A thin sheet pulled between two supports can wrinkle, with crests running along the pull. If its ends are clamped, each crest must leave the support with zero slope. Close to the support, bending along the crest balances the tension $T$ (force per unit width), and the missing slope dies away as $e^{-x/\ell}$, with

$$\ell=\sqrt{D/T},$$

where $D$ is the bending stiffness. Summed over the edge zone, the missing slope leaves the crest lower than a pinned one by $\ell$ times the final slope. The straight part, extended backwards, therefore reaches zero at $x=\ell$ instead of at the support. The figure shows this edge zone, calculated for two identical polymer films 25 µm thick. Heights are divided by the final slope, so the size of the wrinkles drops out.

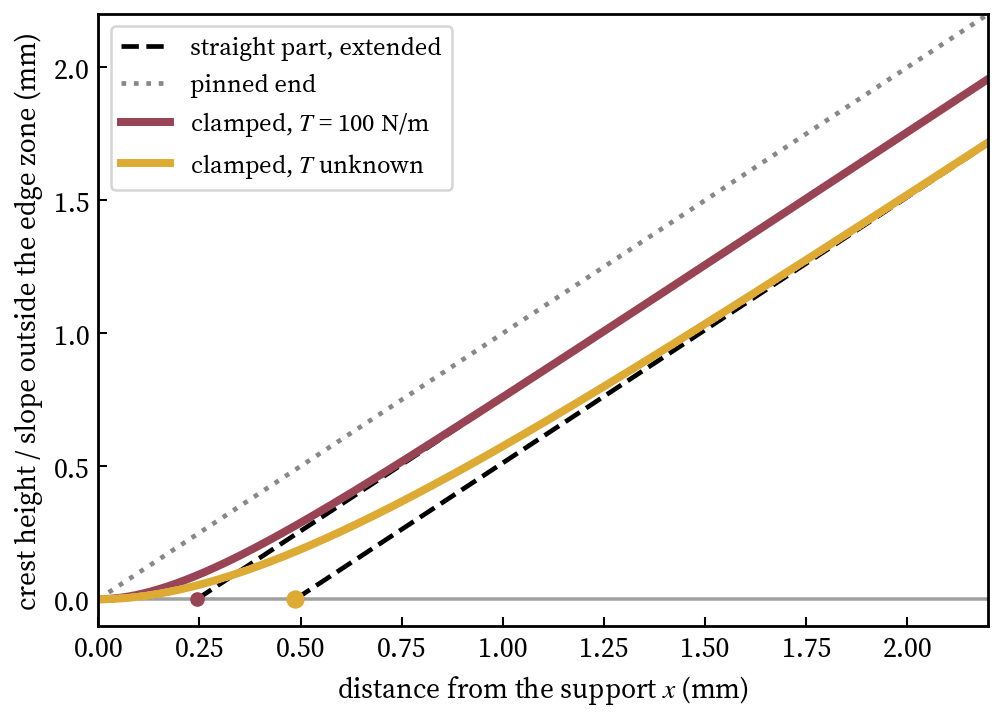

The tension of the yellow film can now be found without knowing $D$. Read the positions of the two dots on the zero line. Since $D$ is common to both films,

$$T_{\text{yellow}}=100\ \text{N/m}\times\left(\frac{\ell_{\text{red}}}{\ell_{\text{yellow}}}\right)^2\approx 25\ \text{N/m}.$$

The square makes the method demanding: an error of 4 % in $\ell_{\text{yellow}}$, about 0.02 mm here, becomes 8 % in the tension.

Where the line is drawn matters even more. Lay a ruler along the yellow curve at $x=1.0$ mm, where it already looks nearly straight. This tangent meets zero near 0.34 mm, well short of the yellow dot, and would give a tension of about 50 N/m, twice the true value. The curve still stands visibly above its dashed line there, and only towards the right edge of the figure do the two merge. A tangent taken too early always overestimates the tension, and the slacker the film, the farther out one must go, because the edge zone itself widens as $T^{-1/2}$.